# Second virial coefficient of the ideal anyon gas

## Statement

A gas of identical, spinless anyons of mass $m$ moves in a plane at temperature $T$. There is no interaction besides the exchange phase. Let

$$\frac{P}{k_BT}=n+B_2n^2+O(n^3),\qquad \lambda=\frac{h}{\sqrt{2\pi mk_BT}},$$

where $n$ is the number per area and $P$ the force per length. With the statistics parameter written as $\alpha=1+\delta$, so that $\delta=0$ denotes fermions,

$$\boxed{B_2=\lambda^2\left(\frac14-\frac{\delta^2}{2}\right),\qquad |\delta|\le 1,}$$

continued with period 2 in $\delta$. Equivalently,

$$B_2=\lambda^2\left(-\frac14+|\alpha|-\frac{\alpha^2}{2}\right),\qquad |\alpha|\le 2 .$$

**Consequences.**

- About the Fermi point the linear term vanishes, and the expansion in $\delta$ ends at second order.
- At $\delta=\pm\frac12$, halfway between fermions and bosons, $B_2=\lambda^2/8$. The coefficient vanishes at $|\delta|=1/\sqrt2$.
- At the Bose point $\alpha=0$ the value is $-\lambda^2/4$. The slope $dB_2/d\alpha$ jumps there from $-\lambda^2$ to $+\lambda^2$, which is a cusp.

The second virial coefficient is largest at the Fermi point $\delta=0$, falls off equally on both sides, crosses zero and reaches its lowest value at the Bose points $\delta=\pm1$. Plotted is $B_2/\lambda^2$ over one period in $\delta$; in this scaled form the curve is the same for every mass and temperature.

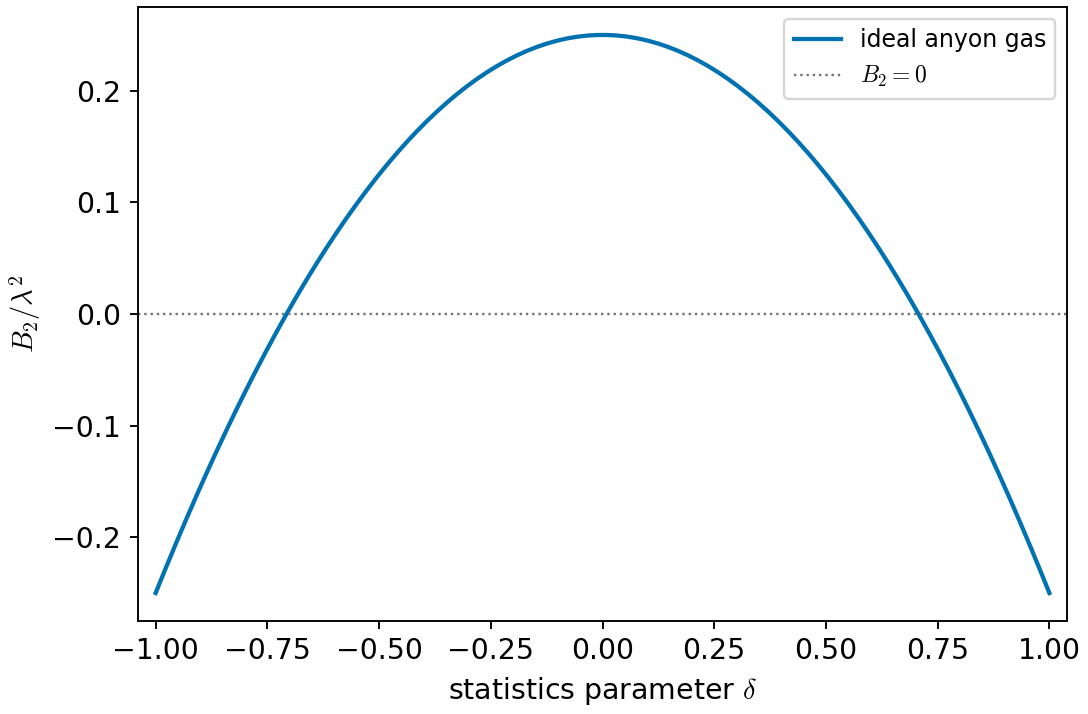

**A model gas.** Take an assumed particle mass of 0.2 free-electron masses and an assumed $\delta$ of 0.2. At 4 K the thermal wavelength is 83.3 nm, and $B_2$ is 1600 nm², against 1740 nm² for fermions of the same mass. At a density of 10⁹ cm⁻², the ratio $P/(nk_BT)$ through first order in $n$ is 1.0160, against 1.0174 for the fermions.

## Conventions and reduction to two particles

Let $(r,\varphi)$ be polar coordinates of the relative position, and $\mu=m/2$ the reduced mass. An anticlockwise exchange turns $\varphi$ into $\varphi+\pi$ and multiplies the wave function by $e^{-i\pi\alpha}$. The angular functions are therefore

$$e^{i(l-\alpha)\varphi},\quad l\ \text{even},\qquad\text{or}\qquad e^{i(j-\delta)\varphi},\quad j=l-1\ \text{odd}.$$

Replacing $\delta$ by $\delta+2$ merely relabels $j$, which proves the periodicity. It suffices to treat $|\delta|\le1$.

The relative Hamiltonian acts on the radial function as

$$H_\nu=-\frac{\hbar^2}{2\mu}\left(\frac{d^2}{dr^2}+\frac1r\frac{d}{dr}-\frac{\nu^2}{r^2}\right),\qquad \nu=|j-\delta| .$$

The radial functions are required to behave as $r^{\nu}$ for $r\to0$.

Let $Z_N$ be the $N$-particle partition function in a large area $A$, with $Z_1=A/\lambda^2$, and let $z$ be the fugacity. Then

$$\frac{PA}{k_BT}=\ln\Xi=Z_1z+Wz^2+\dots,\qquad W=Z_2-\tfrac12Z_1^2,$$

$$N=z\frac{\partial\ln\Xi}{\partial z}=Z_1z+2Wz^2+\dots$$

Solving the second line for $z$ gives $z=N/Z_1-2WN^2/Z_1^3+\dots$. Insertion into the first gives $PA/(k_BT)=N-WN^2/Z_1^2+\dots$, hence

$$B_2=-\frac{AW}{Z_1^2}=-\frac{\lambda^4}{A}\,W. \tag{1}$$

The centre of mass has mass $2m$ and moves freely, so it contributes the factor

$$Z_{\rm cm}=\frac{2A}{\lambda^2}. \tag{2}$$

## Derivation A: levels in a trap, expanded about fermions

**Step 1: the Fermi value.** For two free fermions, antisymmetrisation gives

$$Z_2=\tfrac12\left[Z_1(\beta)^2-Z_1(2\beta)\right],\qquad \beta=\frac{1}{k_BT}.$$

Since $\lambda^2$ is proportional to $\beta$, $Z_1(2\beta)=A/(2\lambda^2)$. Thus $W=-A/(4\lambda^2)$, and (1) yields $B_2(0)=\lambda^2/4$.

**Step 2: the levels.** The change of $B_2$ with $\delta$ follows from the change of the relative partition function. To make the spectrum discrete, add $\frac12\mu\omega^2r^2$ to the relative Hamiltonian; the limit $\omega\to0$ is taken after the subtraction. The radial functions

$$r^\nu e^{-\mu\omega r^2/2\hbar}\,L_s^{(\nu)}\!\left(\frac{\mu\omega r^2}{\hbar}\right),\qquad s=0,1,2,\dots$$

have the required behaviour at the origin and the energies $\hbar\omega(2s+1+\nu)$. Since $|j|\ge1\ge|\delta|$,

$$\nu=|j-\delta|=|j|-\delta\,\mathrm{sgn}\,j .$$

Each level is thus shifted from its Fermi value by $-\hbar\omega\,\delta\,\mathrm{sgn}\,j$, linearly in $\delta$.

**Step 3: the sum.** Put $y=\beta\hbar\omega$. The sum over $s$ gives $1/(2\sinh y)$. The pair $\pm j$ contributes $2e^{-y|j|}\cosh(y\delta)$, and the odd positive $j$ satisfy $\sum_j e^{-yj}=1/(2\sinh y)$. Therefore

$$Z_{\rm rel}(\delta,y)=\frac{\cosh(y\delta)}{2\sinh^2y}. \tag{3}$$

**Step 4: the limit.** Subtract the Fermi value and expand the numerator:

$$Z_{\rm rel}(\delta,y)-Z_{\rm rel}(0,y)
=\frac{1}{2\sinh^2y}\sum_{p=1}^{\infty}\frac{(y\delta)^{2p}}{(2p)!}
\;\longrightarrow\;\frac{\delta^2}{4}\qquad(y\to0).$$

Odd orders cancel between $j$ and $-j$. The term of order $\delta^{2p}$ scales as $y^{2p-2}$, so those with $p\ge2$ vanish in the limit. This is why the expansion about fermions ends at $\delta^2$.

**Step 5: the result.** With (1) and (2),

$$B_2(\delta)-B_2(0)=-\frac{\lambda^4}{A}\cdot\frac{2A}{\lambda^2}\cdot\frac{\delta^2}{4}=-\frac{\lambda^2\delta^2}{2}.$$

Adding the Fermi value gives $B_2=\lambda^2(\frac14-\frac12\delta^2)$. $\blacksquare$

## Derivation B: sum over exchange windings

This route uses no trap and no expansion in $\delta$. It sorts the closed relative paths by the number $k$ of half-turns that they make about $r=0$.

**Step 1: the kernel for a fixed winding.** Let $\varphi$ run over all real values without identification. The eigenfunctions of the free relative motion are then $J_{|\nu|}(qr)e^{i\nu\varphi}$ with real $\nu$ and $q>0$. Weber's integral

$$\int_0^\infty q\,e^{-\beta\hbar^2q^2/2\mu}J_\nu(qr)^2\,dq=\frac{\mu}{\beta\hbar^2}\,e^{-x}I_\nu(x),\qquad x=\frac{\mu r^2}{\beta\hbar^2},\quad \nu\ge0,$$

gives the kernel of $e^{-\beta H}$ for a return to the same $r$ after $k$ half-turns:

$$K_k(r)=\frac{\mu}{2\pi\beta\hbar^2}\,e^{-x}g_k(x),\qquad g_k(x)=\int_{-\infty}^{\infty}e^{i\pi k\nu}I_{|\nu|}(x)\,d\nu . \tag{4}$$

As a heat kernel, $K_k$ is nonnegative.

**Step 2: the exchange phases.** The anyon kernel is $\sum_k e^{i\pi\alpha k}K_k$. Indeed, the Poisson formula

$$\sum_k e^{i\pi k(\nu+\alpha)}=2\sum_{l\ \rm even}\delta_{\rm D}(\nu+\alpha-l),$$

with $\delta_{\rm D}$ the Dirac delta function, selects the allowed values $\nu=l-\alpha$.

Identical particles at $\varphi$ and $\varphi+\pi$ are the same configuration, so the trace covers an angular range $\pi$. With $r\,dr=(\beta\hbar^2/2\mu)\,dx$,

$$\int_0^\pi d\varphi\int_0^\infty K_k\,r\,dr=\frac14\int_0^\infty e^{-x}g_k(x)\,dx\equiv\frac{w_k}{4}. \tag{5}$$

**Step 3: subtraction of $Z_1^2/2$.** Two distinguishable free particles return after whole turns, without a phase. Their kernel is $\mu/(2\pi\beta\hbar^2)$, so

$$1=e^{-x}\sum_{k\ \rm even}g_k(x).$$

Half of their full-plane trace is the trace over an angular range $\pi$. In $W$ the divergent sector $k=0$ therefore cancels under the integral. Using (2), (5) and $w_{-k}=w_k$,

$$W=\frac{2A}{\lambda^2}\cdot\frac14\left[\sum_{k\ne0}w_k\cos(\pi k\alpha)-\sum_{\substack{k\ne0\\ k\ \rm even}}w_k\right]. \tag{6}$$

**Step 4: the weight of a winding.** For $u>0$ the Laplace transform of the Bessel function is

$$\int_0^\infty e^{-x\cosh u}I_\nu(x)\,dx=\frac{e^{-\nu u}}{\sinh u},\qquad \nu\ge0. \tag{7}$$

Multiply by $e^{i\pi k\nu}$, with $|\nu|$ in place of $\nu$, and integrate over real $\nu$. The order of integration may be exchanged because the integral of the absolute value is finite. This gives

$$\int_0^\infty e^{-x\cosh u}g_k(x)\,dx=\frac{2u}{(u^2+\pi^2k^2)\sinh u}.$$

As $u$ decreases to zero, the nonnegative integrand on the left increases to $e^{-x}g_k(x)$. Monotone convergence then yields

$$w_k=\frac{2}{\pi^2k^2},\qquad k\ne0. \tag{8}$$

The sum of these weights converges, which justifies the exchange of sum and integral in (6).

**Step 5: the sum over windings.** The nonzero even windings give

$$\sum_{\substack{k\ne0\\ k\ \rm even}}w_k=2\sum_{p=1}^\infty\frac{2}{\pi^2(2p)^2}=\frac16 .$$

Equations (1), (6) and (8) now give

$$\frac{B_2}{\lambda^2}=\frac1{12}-\frac{2}{\pi^2}\sum_{k=1}^{\infty}\frac{\cos(\pi k\alpha)}{k^2}
=\frac1{12}-\frac{2}{\pi^2}\sum_{k=1}^{\infty}(-1)^k\frac{\cos(\pi k\delta)}{k^2}. \tag{9}$$

For $|\delta|\le1$ the Fourier series of $\delta^2$ is

$$\delta^2=\frac13+\frac4{\pi^2}\sum_{k=1}^\infty(-1)^k\frac{\cos(\pi k\delta)}{k^2}.$$

The last term in (9) thus equals $-\frac12(\delta^2-\frac13)$, and

$$\frac{B_2}{\lambda^2}=\frac1{12}+\frac16-\frac{\delta^2}{2}=\frac14-\frac{\delta^2}{2}.\qquad\blacksquare$$

The Fermi value comes out of this sum; it was not put in.

## What each route assumes

**Both routes** assume thermal equilibrium, the limit $A\to\infty$ at fixed density, nonrelativistic kinetic energy, and particles without spin or further interaction. Both take the radial behaviour $r^\nu$ at contact. This is a separate premise: for $0<\nu<1$ the solution $r^{-\nu}$ is also square-integrable near the origin, and admitting it would define another contact condition.

**Derivation A** further assumes

- the partition function of two free fermions as its starting value;
- that the difference of two relative partition functions in the plane is the limit $\omega\to0$ of their difference in the trap.

**Derivation B** further assumes

- that the relative kernel splits into winding sectors, each weighted by its exchange phase;
- the nonnegativity of the heat kernel in each sector.

It needs neither the Fermi value nor the trap.

Derivation B also proves the second premise of A. In the trap, a partial wave contributes

$$\sum_{s=0}^\infty e^{-y(2s+1+\nu)}=\frac{e^{-\nu y}}{2\sinh y}.$$

By (7) this is the plane integral $\frac12\int_0^\infty e^{-x}I_\nu(x)\,dx$ with the factor $e^{-x(\cosh y-1)}$ inserted. In the difference between the anyon and Fermi traces the sector $k=0$ cancels, and the remaining sectors are absolutely integrable by (8). The inserted factor lies between 0 and 1 and tends to 1 as $y\to0$, so dominated convergence gives the plane difference.